Skewed weak alignment mark: centroid from two orders

Problem

A silicon mark has one ridge of width w = 1 µm per pitch p = 10 µm. The uneroded ridge is centred on x = 0. Assumed model parameters: height h₀ = 4 nm; right top corner eroded to a straight bevel of width b = 300 nm and depth d = 2 nm; normally incident light of wavelength λ = 600 nm. Treat the mark as a thin phase screen with uniform reflection coefficient r₀, to first order in the phase.

Find the positions read in orders 2 and 4, and combine them to remove the skewness error.

Solution

1. Reading of one order

With time factor exp(−iωt), the height profile h(x) reflects as r₀ exp(−iψ) ≈ r₀(1 − iψ), where ψ = 4πh/λ ≤ 0.0838 rad. Let qₙ = 2πn/p and A = ∫h dx, and let ⟨…⟩ be the average with weight h/A. Integrals run from −p/2 to p/2. For n ≠ 0,

aₙ = (r₀/p)∫(1 − iψ) exp(−iqₙx) dx = −i r₀ (4πA/(λp)) χ(qₙ),

χ(q) = ⟨exp(−iqx)⟩.

Shifting the mark by s multiplies a₋ₙ/aₙ by exp(2iqₙs). So define the reading as xₙ = arg(a₋ₙ/aₙ)/(2qₙ), on the branch nearest zero. The prefactor cancels, and real h gives χ(−q) = χ(q)*:

xₙ = −arg χ(qₙ)/qₙ.

2. Cumulant expansion

Define the centroid c = ⟨x⟩, variance σ² = ⟨(x − c)²⟩, third cumulant K = ⟨(x − c)³⟩ and fifth cumulant κ₅ = ⟨(x − c)⁵⟩ − 10σ²K. With κ₄ the fourth cumulant,

ln χ = −iqc − q²σ²/2 + iq³K/6 + q⁴κ₄/24 − iq⁵κ₅/120 + …

The weight lies within |x| ≤ w/2, so Re χ > 0 for complex |q| < π/w, and the series converges there. Both orders qualify: q₄w = 2.51 < π. The imaginary part gives

xₙ = c − qₙ²K/6 + qₙ⁴κ₅/120 − …

The K term scales as n² and cancels in

ĉ = (m²xₙ − n²xₘ)/(m² − n²),

leaving ĉ − c = −κ₅qₙ²qₘ²/120 to leading order.

3. Moments of the eroded ridge

The lost triangle is a fraction f = bd/(2wh₀) = 0.0750 of the uneroded cross-section. Its centroid is u = w/2 − b/3 = 400 nm, its variance b²/18, its third central moment −b³/135. Subtract it from the rectangle:

c = −fu/(1 − f) = -32.43 nm,

⟨x²⟩ = [w²/12 − f(u² + b²/18)]/(1 − f) = 0.07671 µm²,

⟨x³⟩ = −f(u³ + ub²/6 − b³/135)/(1 − f) = −0.005659 µm³,

K = ⟨x³⟩ − 3c⟨x²⟩ + 2c³ = 0.00174 µm³.

Integrating the fifth central moment likewise gives κ₅ = −6.25 × 10⁻⁴ µm⁵.

4. Readings

The Fourier transform of rectangle minus triangle is

Aχ = (2h₀/q) sin(qw/2) − (d/(bq²)) exp(−iqw/2)[1 + iqb − exp(iqb)].

Its phase gives the readings.

Order 2: q₂ = 1.257 µm⁻¹, x₂ = -32.90 nm. Offset x₂ − c = -0.47 nm; leading term −q₂²K/6 = -0.46 nm.

Order 4: q₄ = 2.513 µm⁻¹, x₄ = -34.50 nm. Offset x₄ − c = -2.07 nm; leading term −q₄²K/6 = -1.83 nm.

5. Extrapolation

With n = 2 and m = 4,

ĉ = (4x₂ − x₄)/3 = -32.37 nm.

The residual is ĉ − c = 0.062 nm, of which the κ₅ term supplies 0.052 nm. Its magnitude is smaller than the order-2 offset by a factor of 7.6.

The extrapolation targets the centroid of the eroded profile. In this model that centroid lies 32.4 nm to the left of the uneroded centre. This shift is common to both readings and remains in ĉ.

The extrapolation of step 5 is a straight line when the reading xₙ is plotted against n², here with n treated as continuous and with w = 1 µm, p = 10 µm, b = 300 nm and d/h₀ = 0.50 held fixed. The line through orders 2 and 4 meets n² = 0 at ĉ = -32.37 nm, while the reading from the full transform tends to the centroid c = -32.43 nm. The residual of 0.062 nm arises because the higher cumulants, chiefly κ₅, bend the full curve below c − qₙ²K/6.

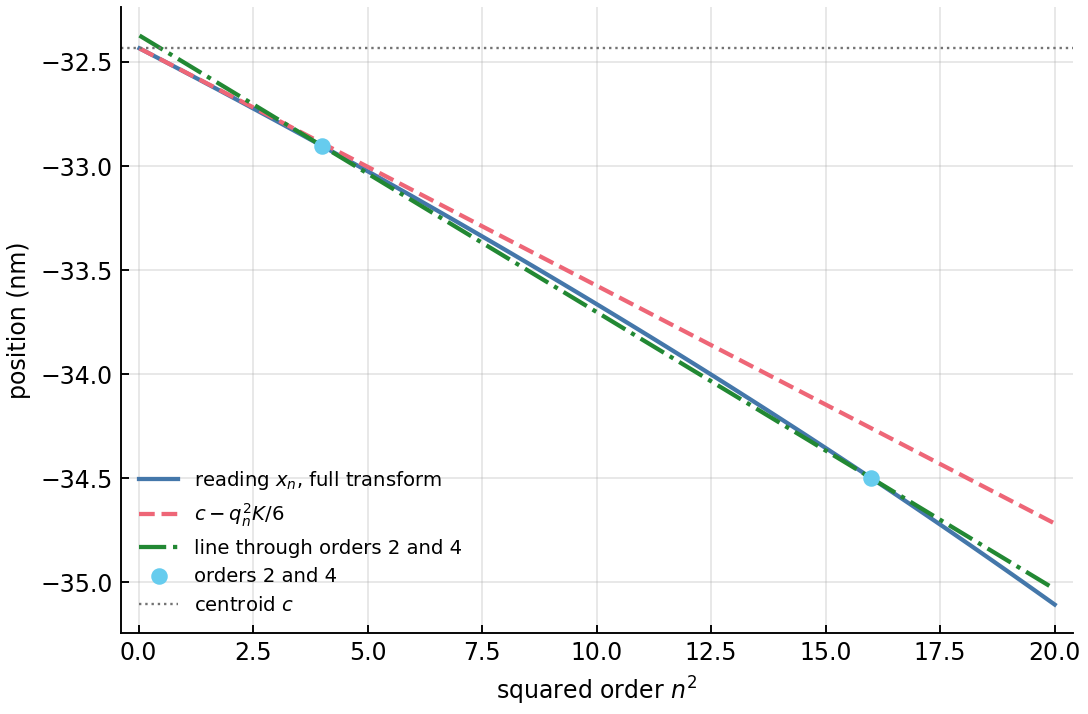

